\section*{Question}

An adsorbed atom, such as Cl on Si(111), is held by a bond whose vibration is driven by a tunnelling current $I$ at fixed low bias $V$. The bond is modelled as a truncated harmonic oscillator with levels $n=0,1,\dots,m-1$. It breaks irreversibly on reaching level $m$. Find the desorption rate, determine when it varies as $I^m$, and evaluate it for a weakly bound model adsorbate.

\section*{Premises and conventions}

\begin{enumerate}
\item The level spacing is $\hbar\omega$, and the level populations obey classical rate equations with constant rates.
\item Electrons and lattice couple to the bond linearly in its displacement $x$, and transition rates follow Fermi's golden rule.
\item Electrodes and lattice are at zero temperature, so upward steps are driven by the current alone.
\item $u>0$ is the rate of $0\to1$, $d>0$ the rate of $1\to0$, and $r=u/d$.
\item The bond starts in level 0. The desorption rate is $R=1/T$, where $T$ is the mean time to reach level $m$.
\item $q>0$ is the elementary charge.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Rates on the ladder [3 marks]}

With $x=x_0(a+a^\dagger)$, the operator $x$ connects neighbouring levels alone, and
\begin{equation}
|\langle n+1|x|n\rangle|^2=(n+1)\,x_0^2,\qquad
|\langle n-1|x|n\rangle|^2=n\,x_0^2 .
\end{equation}
All steps exchange the same energy $\hbar\omega$, so the remaining golden-rule factors do not depend on $n$. Hence
\begin{equation}
n\to n+1:\ (n+1)u,\qquad n\to n-1:\ n\,d. \label{rates}
\end{equation}
The breaking step $m-1\to m$ therefore has rate $mu$.

\subsection*{(b) Mean time for one net step upward [5 marks]}

Let $\tau_n$ be the mean time to reach level $n+1$ for the first time, starting from level $n$. It is finite, because the ladder has finitely many levels and an uninterrupted climb has positive probability from each of them.

The mean stay in level $n$ is $1/[(n+1)u+nd]$. The next jump is downward with probability $nd/[(n+1)u+nd]$, after which the bond needs a mean time $\tau_{n-1}$ to return to $n$ and then $\tau_n$ again. Thus
\begin{equation}
\tau_n=\frac{1+nd\,(\tau_{n-1}+\tau_n)}{(n+1)u+nd}.
\end{equation}
Multiplying by the denominator and cancelling $nd\,\tau_n$ gives
\begin{equation}
(n+1)u\,\tau_n=1+nd\,\tau_{n-1}. \label{rec}
\end{equation}
Define $S_n=(n+1)u\,\tau_n$. Then $\tau_{n-1}=S_{n-1}/(nu)$, and (\ref{rec}) becomes
\begin{equation}
S_n=1+\frac{S_{n-1}}{r},\qquad S_0=1,
\end{equation}
with the solution
\begin{equation}
S_n=\sum_{j=0}^{n}r^{-j}.
\end{equation}

\subsection*{(c) Desorption rate [5 marks]}

To reach level $m$ the bond must first reach levels $1,2,\dots,m$ in turn, so the mean times add:
\begin{equation}
T=\sum_{n=0}^{m-1}\tau_n=\frac1u\sum_{n=0}^{m-1}\frac{1}{n+1}\sum_{j=0}^{n}r^{-j}. \label{T}
\end{equation}
Put $j=m-1-k$ and collect equal powers of $r$. A given $k$ occurs for $n=m-1-k,\dots,m-1$. With $l=n+1$,
\begin{equation}
R=\frac1T=\frac{m\,u\,r^{m-1}}{C_m(r)},\qquad
C_m(r)=\sum_{k=0}^{m-1}r^k\sum_{l=m-k}^{m}\frac{m}{l}. \label{exact}
\end{equation}
This holds for any $r>0$ under the premises. The term $k=0$ equals 1. For $m\ge2$ the next term gives
\begin{equation}
C_m(r)=1+\frac{2m-1}{m-1}\,r+O(r^2).
\end{equation}
For $u\ll d$, that is $r\to0$ at fixed $m$, the factor $C_m$ tends to 1 and
\begin{equation}
\boxed{R\simeq m\,u\left(\frac ud\right)^{m-1}} \label{main}
\end{equation}
For $m=1$, $C_1=1$ and $R=u$. For $m\ge2$ all coefficients of $C_m$ are positive, so (\ref{main}) is an upper bound on the rate (\ref{exact}).

\subsection*{(d) Dependence on the current [4 marks]}

The current is varied through the width of the tunnelling gap at fixed $V$. Let $f$ be the number of $0\to1$ excitations per transmitted electron, and $g$ the number of $1\to0$ de-excitations per transmitted electron when the bond is in level 1. Both are taken as independent of $I$. The remaining part $\gamma$ of $d$ is taken as independent of $I$ too. Then
\begin{equation}
u=\frac{fI}{q},\qquad d=\gamma+\frac{gI}{q}. \label{ud}
\end{equation}

The ratio $g/f$ follows if densities of states and tunnelling matrix elements are constant in energy and $qV>\hbar\omega$. Measure the energy $E$ of an incoming electron from the lower Fermi level. Occupied initial states have $E<qV$, and empty final states lie above zero. Excitation requires $E-\hbar\omega>0$, which leaves a window of width $qV-\hbar\omega$. De-excitation requires $E+\hbar\omega>0$, which leaves a window of width $qV+\hbar\omega$. An electron tunnelling the opposite way would have to gain at least $qV$, more than the quantum supplies. Therefore
\begin{equation}
\frac gf=\frac{qV+\hbar\omega}{qV-\hbar\omega}>1. \label{gf}
\end{equation}

Inserting (\ref{ud}) into (\ref{main}) gives
\begin{equation}
R\simeq m\,\frac{(fI/q)^m}{(\gamma+gI/q)^{m-1}}. \label{RI}
\end{equation}
The local exponent of this expression is
\begin{equation}
\frac{d\ln R}{d\ln I}=m-(m-1)\frac{gI/q}{\gamma+gI/q}. \label{slope}
\end{equation}
So $u\propto I$ gives $R\propto I^m$ when $d$ is independent of current as well. This is reached for $(m-1)\,gI/q\ll\gamma$:
\begin{equation}
\boxed{R\simeq\frac{m f^m}{\gamma^{m-1}}\left(\frac Iq\right)^m} \label{power}
\end{equation}
For $m\ge2$ this condition also secures $u\ll d$, because $f<g$ and $d>\gamma$.

\subsection*{(e) Numerical illustration [3 marks]}

Take a weakly bound model adsorbate, distinct from Cl on Si(111), with an assumed quantum $\hbar\omega=$ 60 meV, an assumed breaking level $m=$ 5, an assumed excitation yield $f=$ 0.01 and an assumed damping rate $\gamma=$ 10 ns$^{-1}$. The results belong to this model.

The bias is 0.1 V. An electron can give up at most $qV$, which lies between $\hbar\omega$ and $2\hbar\omega$, so it can excite one quantum and no more. Breaking requires $m\hbar\omega=$ 0.30 eV, so one electron cannot break a bond that starts in level 0. Equation (\ref{gf}) gives $g=$ 0.040.

Equations (\ref{ud}) and (\ref{exact}) give, for a current of 1 nA and for twice that current:

\begin{center}
\begin{tabular}{lll}
\hline
$I$ (nA) & 1 & 2\\
$u$ (s$^{-1}$) & 6.24 × 10⁷ & 1.25 × 10⁸\\
$d$ (s$^{-1}$) & 1.02 × 10¹⁰ & 1.05 × 10¹⁰\\
$r=u/d$ & 0.00609 & 0.0119\\
$R$ (s$^{-1}$) & 0.423 & 12.1\\
\hline
\end{tabular}
\end{center}

At the lower current, (\ref{main}) gives 0.429 s$^{-1}$ and the pure power law (\ref{power}) gives 0.474 s$^{-1}$. The latter exceeds the full rate (\ref{exact}) by 12 per cent.

Doubling the current multiplies the full rate by 28.7, whereas $I^m$ would give 32. The mean exponent over this interval is $\ln(R_2/R_1)/\ln2=$ 4.84, below $m$ because of the current-dependent damping and the factor $C_m$.

Part (d), the dependence on the current, is illustrated by plotting the full rate (\ref{exact}) and the power law (\ref{power}) against $I$, with $m=$ 5, $\hbar\omega=$ 60 meV, $V=$ 0.1 V, $f=$ 0.01 and $\gamma=$ 10 ns$^{-1}$ held fixed. The two curves merge at low current, while at high current the full rate rises less steeply and falls far below the power law.

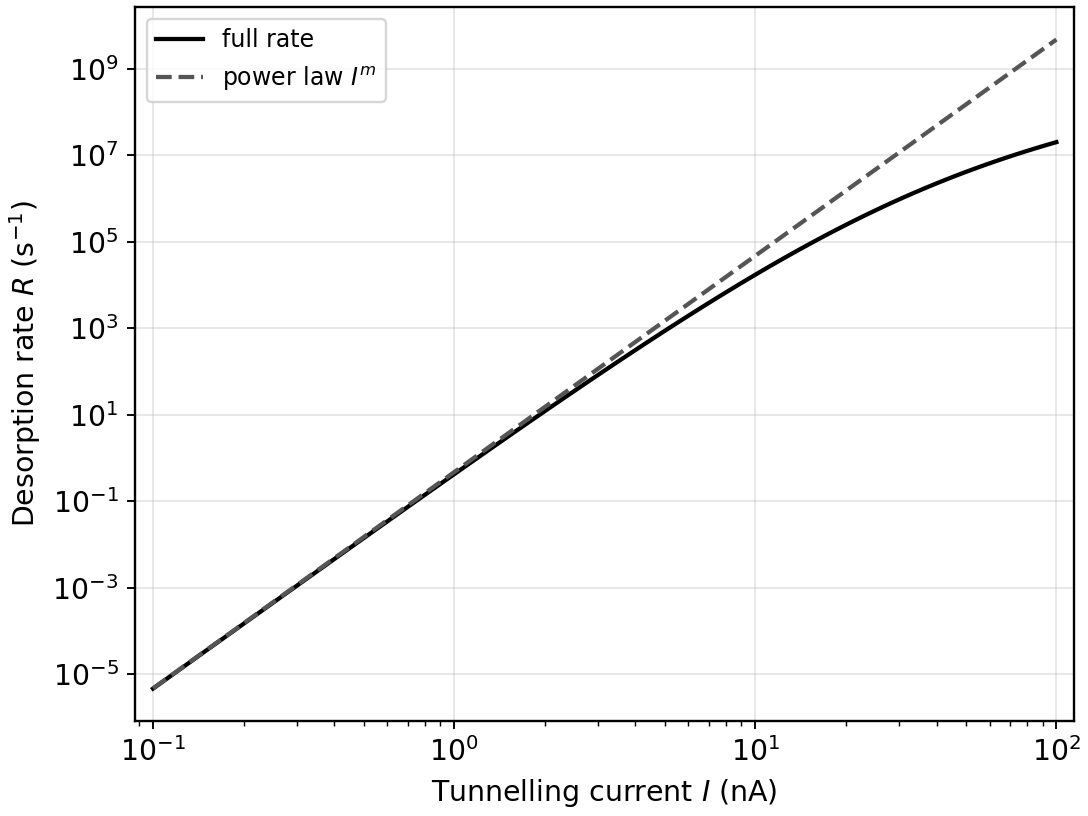

